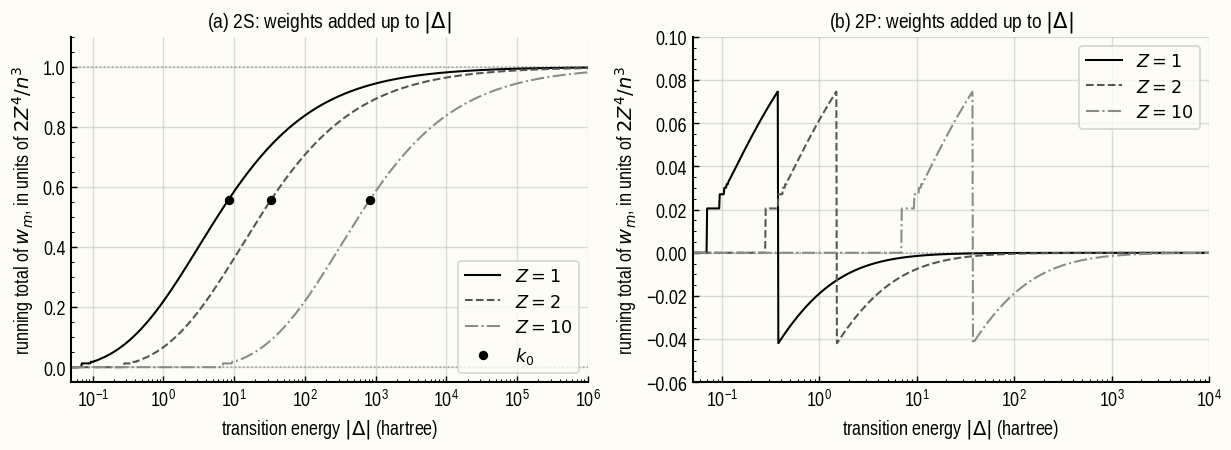

The curves come from a nonrelativistic calculation for one electron bound to a point nucleus of charge $Z$. Each possible transition to a state $m$ has an energy change $\Delta$ and a weight $w_m$: its squared momentum matrix element times $\Delta$. The curves add up these weights from small $|\Delta|$ to large. Here $n=2$.

**1. In panel (a), how far must the $Z=1$ curve slide to land on the $Z=10$ curve?**

Compare their black dots: the slide is two decades, a factor $100=Z^2$. The atom shrinks as $1/Z$, so the attraction, proportional to $Z/r$, grows as $Z^2$. The kinetic energy, proportional to $1/\text{length}^2$, does the same. Every transition energy follows.

**2. Which state causes the cliff in each curve of panel (b)?**

A squared matrix element can't be negative, so a downward step needs $\Delta<0$: a state below 2P. Only 1S qualifies. With hydrogen levels $-1/(2n^2)$ hartree, the gap is $\tfrac12-\tfrac18=0.375$ hartree. Check this against the solid cliff.

**3. Where would the dot and the cliff lie for boron stripped to one electron, $Z=5$?**

Multiply the hydrogen positions by 25. The dot moves from about 8 to roughly 200 hartree, the cliff to $25\times0.375\approx9.4$ hartree. The dot's height is the one shared by the three already drawn, because the vertical unit absorbs the growth of the weights as $Z^4$.

**4. The Lamb shift, a small level shift caused by the electron's coupling to light, contains the sum of $w_m\ln|\Delta|$, in the vertical unit used here. How does this sum change from hydrogen to $Z=5$?**

Every $\ln|\Delta|$ grows by $\ln25\approx3.2$. The sum therefore grows by 3.2 times the total weight, which is the level each curve approaches at the far right. Read it in both panels: the 2S sum gains the full 3.2, while the 2P sum stays put, although all its transition energies have grown 25-fold.